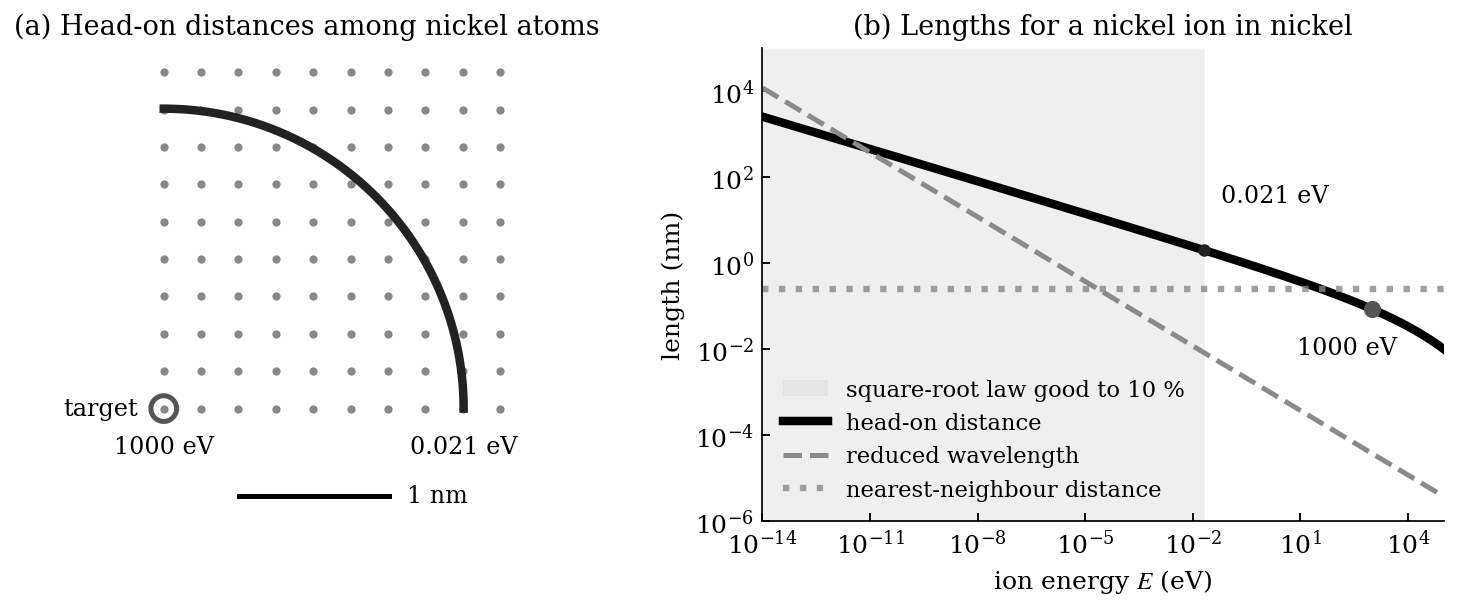

The head-on distance is the closest approach in a central collision, here calculated classically for two nickel atoms with Thomas-Fermi screening. Read from panel (b), with the dotted line at 0.25 nm:

| $E$ (eV) | solid (nm) | dashed (nm) | solid/dotted | dashed/dotted |
|---|---|---|---|---|
| $10^{4}$ | 0.03 | $1\times10^{-5}$ | 0.1 | 0.00004 |
| $10^{1}$ | 0.4 | $4\times10^{-4}$ | 2 | 0.002 |
| $10^{-2}$ | 2 | 0.01 | 8 | 0.04 |
| $10^{-5}$ | 15 | 0.4 | 60 | 2 |

The last column compares the ion's wavelength, divided by $2\pi$, with the atomic spacing. Wave effects are negligible at $10^4$ eV but large at $10^{-5}$ eV, where the ion's wave spans neighbouring atoms. The column before it measures crowding by neighbours, which becomes large much sooner as the energy falls. Find where the solid line meets the dotted one: below that energy, the picture of one collision at a time is lost.

Volume makes the crowding worse. In panel (a), follow the bottom row from the target to the arc, a radius of 2 nm. Nickel has 92 atoms per nm³, so a sphere of this size holds

$$\tfrac{4}{3}\pi(2)^3\times 92\approx 3000\ \text{atoms}.$$

That arc marks the right edge of the grey band, below which the model's nuclear stopping follows $\sqrt E$ to within 10 %. The law thus becomes accurate only where its two-atom collisions no longer describe the solid. Real atoms also screen more sharply, so these long distances belong to the model.